# Shot noise and the damping of growth oscillations: comments in the margin

**"The surface roughens to one layer after $T_c\sim L^{4d/(4-d)}$ monolayers."** Heights $h$ are counted in layers, lengths in lattice spacings, and time as coverage $\theta=Ft$, where $F$ is the flux in monolayers per unit time. $L$ is the island spacing and $d$ the dimension of the surface. The premises are a flat start, no edge barrier, no current driven by slope, and linear smoothing:

$$\frac{\partial h}{\partial\theta}=1-\kappa\nabla^4h+\eta,\qquad \kappa=\frac KF=cL^4 .$$

The number $c$ does not depend on $L$. Si(001) is treated as an isotropic square lattice with one atom per site and layer, so $d=2$. All results below belong to this model.

**"The following readings were taken."** The readings are made up for this exercise and rounded as data are. Runs A and B have the same flux and different substrate temperatures. The specular intensity $I$ is read at completed layers in the antiphase condition, where adjacent layers scatter with a phase difference $\pi$. Background and diffuse scattering have been subtracted. The intensity scale of each run is unknown.

| Run | Satellite $q$ | $\theta_1$ | $I_1$ | $\theta_2$ | $I_2$ | $\theta_3$ | $I_3$ |
|---|---|---|---|---|---|---|---|
| A | 0.100 | 9 | 52.0 | 25 | 23.1 | 49 | 10.5 |
| B | 0.070 | 25 | 50.0 | 81 | 22.9 | 169 | 10.3 |

Each intensity has an independent standard error of 3 %, and each $q$ one of 0.001. The diffuse satellite position $q$ is in units of the surface reciprocal-lattice vector, and the island spacing is defined by $L=1/q$. This gives $L_A=$ 10 and $L_B=$ 14.3 sites. Wanted are $\kappa$ and $T_c$ for each run, the exponent that connects $T_c$ with $L$, and $c$.

**"Shot noise has unit strength."** A patch of $N$ sites receives a Poisson number of atoms with mean and variance $N\theta$. The integral of $\eta$ over this patch and coverage must have the same variance, hence

$$\langle\eta(\mathbf x,\theta)\eta(\mathbf x',\theta')\rangle=\delta^d(\mathbf x-\mathbf x')\,\delta(\theta-\theta').$$

On the coarse scale $\eta$ is taken as Gaussian. Noise from the hopping of adatoms is left out of the model.

**"Integrating over all modes gives the width."** A mode of wavenumber $k$ forgets noise at the rate $\kappa k^4$ per monolayer. Its power spectrum is therefore

$$S(k,\theta)=\int_0^\theta e^{-2\kappa k^4(\theta-s)}ds=\frac{1-e^{-2\kappa k^4\theta}}{2\kappa k^4}.$$

With $\Omega_d$ the area of the unit sphere ($\Omega_1=2$, $\Omega_2=2\pi$) and $x=(2\kappa\theta)^{1/4}k$, the variance of the height for $0<d<4$ is

$$W^2=\int\frac{d^dk}{(2\pi)^d}S=B_d\,\theta\,(2\kappa\theta)^{-d/4},\qquad B_d=\frac{\Omega_d}{(2\pi)^d}\frac{\Gamma(d/4)}{4-d}.$$

The last factor of $B_d$ is $\int_0^\infty x^{d-5}(1-e^{-x^4})\,dx$. Setting $W^2=1$ gives

$$T_c=B_d^{-4/(4-d)}(2\kappa)^{d/(4-d)}\propto L^{4d/(4-d)} .$$

For $d=2$, $B_2=1/(4\sqrt\pi)$, and so

$$W^2=\sqrt{\frac{\theta}{32\pi\kappa}},\qquad T_c=32\pi\kappa=32\pi c\,L^4 .$$

**"Structure below the island spacing does not matter."** Let the coarse height $H$ contain the modes with $k<k_c=2\pi/L$, and let $V$ be its variance. Removing the other modes gives

$$V=\sqrt{\frac{\theta}{32\pi\kappa}}-b+\delta,\qquad b=\frac{1}{8\pi\kappa k_c^2},\qquad 0<\delta\le b\,e^{-2\kappa\theta k_c^4}.$$

The bound on $\delta$ follows by replacing the exponential in the removed integral by its largest value, the one at $k_c$. 

**"The intensity oscillates and decays."** Locally, one layer is being filled. At coarse height $H=n+f$, with $n$ an integer and $0\le f<1$, the mean of $(-1)^h$ is $(-1)^n(1-2f)$. This triangle wave has the Fourier series

$$g(H)=\frac{8}{\pi^2}\sum_{m=1,3,5,\dots}\frac{\cos(\pi mH)}{m^2}.$$

$H$ is Gaussian with mean $\theta$ and variance $V$, because a linear equation turns Gaussian noise into Gaussian heights. Averaging multiplies each cosine by $e^{-\pi^2m^2V/2}$. In the kinematic approximation, with equal scattering from every surface site, the specular intensity is the square:

$$I(\theta)=I_0\left[\frac{8}{\pi^2}\sum_{m\ \mathrm{odd}}\frac{\cos(\pi m\theta)}{m^2}e^{-\pi^2m^2V/2}\right]^2 .$$

At half-integer $\theta$ every cosine vanishes. The intensity at a completed layer is thus the full height of the oscillation. Keeping $m=1$ there and dropping $\delta$ gives

$$\ln I=\text{constant}-s\sqrt\theta,\qquad s=\frac{\pi^2}{\sqrt{32\pi\kappa}}=\frac{\pi^2}{\sqrt{T_c}} .$$

The constant contains the term $\pi^2b$, so in this approximation $b$ drops out of the ratios of completed-layer intensities within a run.

**"The oscillations are gone at $T_c$."** Two times must be kept apart. The decay factor $e^{-s\sqrt\theta}$ reaches $1/e$ at $\theta_e=1/s^2=T_c/\pi^4$. At $T_c$ itself it equals $e^{-\pi^2}=$ 5.17 × 10⁻⁵. Both times scale as $L^4$, with prefactors that differ by $\pi^4$.

**"Fit a line."** The coverages were chosen so that $\sqrt\theta$ is equally spaced. For three such points with equal errors in $\ln I$, the least-squares slope has weights proportional to $-1,0,1$. The middle reading has no influence on it, and

$$s=\frac{D}{\sqrt{\theta_3}-\sqrt{\theta_1}},\qquad D=\ln\frac{I_1}{I_3},\qquad T_c=\frac{\pi^4}{s^2},\qquad \kappa=\frac{\pi^3}{32s^2}.$$

| Run | $D$ | $s$ | $\kappa$ | $T_c$ (monolayers) | $\theta_e$ (monolayers) |
|---|---|---|---|---|---|
| A | 1.60 | 0.400 | 6.06 | 609 | 6.25 |
| B | 1.58 | 0.197 | 24.8 | 2500 | 25.6 |

**"Errors follow from the fit."** Let $\sigma$ be the relative error of an intensity. To first order $\sigma$ is also the error of $\ln I$, so $D$ has the error $\sqrt2\,\sigma$. Since $T_c\propto D^{-2}$,

$$\frac{\sigma_T}{T_c}=\frac{\sigma_\kappa}{\kappa}=\frac{2\sqrt2\,\sigma}{D}.$$

The results are $T_c=$ 609 ± 32 monolayers for A and 2500 ± 130 monolayers for B. The error of $q$ does not enter here, because $T_c$ was found without $L$.

**"The middle reading is redundant."** It tests the square-root law. The combination

$$M=\ln\frac{I_1I_3}{I_2^2}$$

vanishes if $\ln I$ is linear in $\sqrt\theta$, and its error is $\sqrt6\,\sigma=$ 0.073. The data give $M_A=$ 0.023 and $M_B=$ −0.018, both within one standard error of zero. If instead $\ln I$ were linear in $\theta$ with the same $D$, one would have

$$M=-D\,\frac{\theta_1+\theta_3-2\theta_2}{\theta_3-\theta_1},$$

which is −0.32 for A and −0.35 for B. Each observed $M$ differs from this value by more than three times $\sqrt6\,\sigma$.

$\sqrt\theta$ is the horizontal coordinate for the completed-layer intensities of both runs, shown on a logarithmic scale with the least-squares lines, whose slopes are fixed by $s=$ 0.400 for A and 0.197 for B. The readings of each run lie close to a straight line, and the line for B, the run with the larger island spacing, falls less steeply. Only the slopes can be compared between the runs, because the intensity scale of each is unknown.

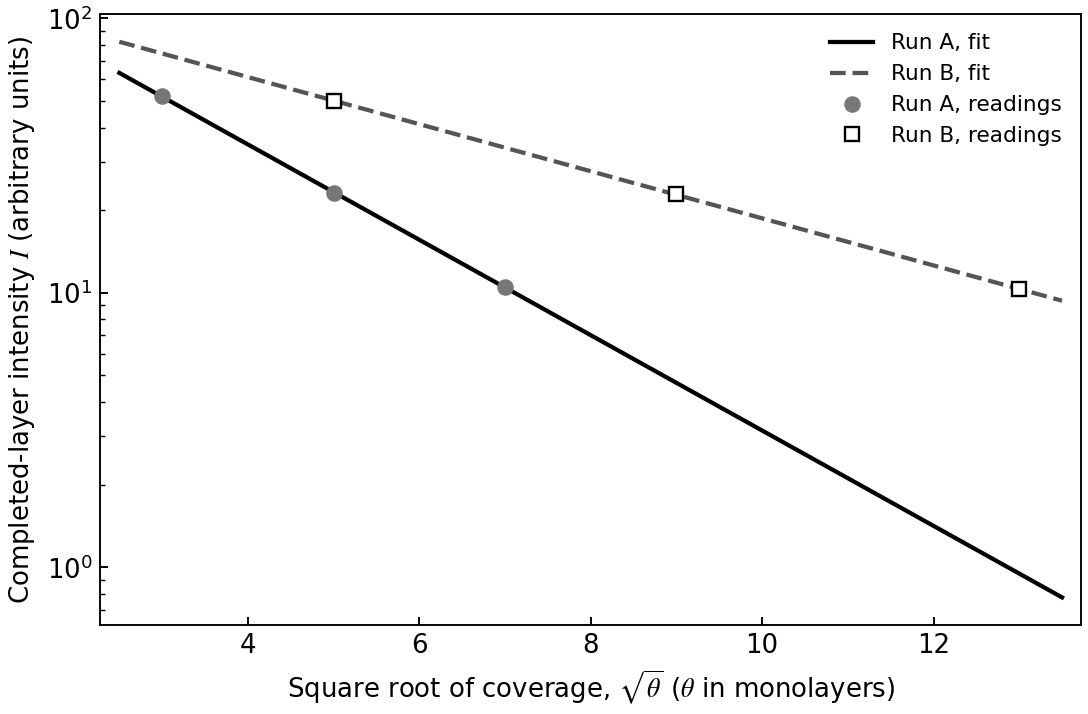

**"Higher harmonics were dropped."** At completed layers all odd harmonics have the same sign. They add to $\ln I$ the amount

$$\varepsilon=2\ln\left[1+\sum_{m=3,5,\dots}\frac{e^{-\pi^2(m^2-1)V/2}}{m^2}\right].$$

This falls as $V$ grows, so it is largest at the first reading. With the inferred $\kappa$ it is 0.0035 there for A and 0.0059 for B, less than $\sigma$ in both runs. It raises $D$ by less than $\varepsilon$ and therefore lowers the inferred $T_c$, to first order, by a fraction below $2\varepsilon/D$, which is 0.44 % for A and 0.75 % for B.

The bound on $\delta/b$ at the first reading is 4.2 × 10⁻⁸ for A and 6.5 × 10⁻²¹ for B.

**"The exponent is four."** The two runs give it without assuming the relation between $\kappa$ and $L$. For $T_c\propto L^p$,

$$p=\frac{\ln(T_B/T_A)}{\Lambda},\qquad \Lambda=\ln\frac{q_A}{q_B}.$$

A relative change of $T_B$ enters $p$ with the factor $1/\Lambda$, and one of $q_A$ with the factor $-p/\Lambda$. The factors for $T_A$ and $q_B$ have the opposite signs. With independent errors,

$$\sigma_p^2=\frac{1}{\Lambda^2}\left[\frac{\sigma_{T_A}^2}{T_A^2}+\frac{\sigma_{T_B}^2}{T_B^2}+p^2\left(\frac{\sigma_q^2}{q_A^2}+\frac{\sigma_q^2}{q_B^2}\right)\right].$$

The result is $p=$ 3.96 ± 0.29. The value 4 lies within one standard error. The division by $\Lambda$ shows why two close spacings determine $p$ poorly: at fixed relative errors, $\sigma_p$ grows as $1/\Lambda$ or faster when $\Lambda\to0$ at fixed $p$.

**"$K$ is of order $FL^4$."** With $p=4$ adopted, each run gives $c=\kappa q^4$ and

$$\left(\frac{\sigma_c}{c}\right)^2=\left(\frac{\sigma_\kappa}{\kappa}\right)^2+16\left(\frac{\sigma_q}{q}\right)^2 .$$

The values are $c_A=$ 6.06 × 10⁻⁴, with a relative error of 6.6 %, and $c_B=$ 5.97 × 10⁻⁴, with 7.8 %. Their logarithms agree within the combined error. The geometric mean is $\bar c=$ 6.01 × 10⁻⁴, with a relative error $\tfrac12\sqrt{(\sigma_{c_A}/c_A)^2+(\sigma_{c_B}/c_B)^2}=$ 5.1 %.

The small value of $c$ comes from measuring $L$ as a full wavelength. A height wave of wavelength $L$ decays at the rate $\kappa(2\pi/L)^4=(2\pi)^4c$ per monolayer, and the inferred rate is 0.937. Thus $K\sim FL^4$ says that the surface smooths on the scale of the island spacing while about one layer is deposited.

**"$T_c\sim L^4$, up to a prefactor."** The prefactor is now $32\pi\bar c=$ 0.0604. For a spacing of 20 sites, with $c$ unchanged, the model predicts $T_c=$ 9670 ± 500 monolayers.

The prefactor also depends on which modes are counted. If the condition is $V=1$ instead of $W^2=1$, then, with $\delta$ dropped, $T_c$ is multiplied by $(1+b)^2$. For run A this is a factor of 1.03. Since $b=1/(32\pi^3cL^2)$ tends to zero as $L$ grows, the exponent 4 is the same for both conditions in the limit of large $L$.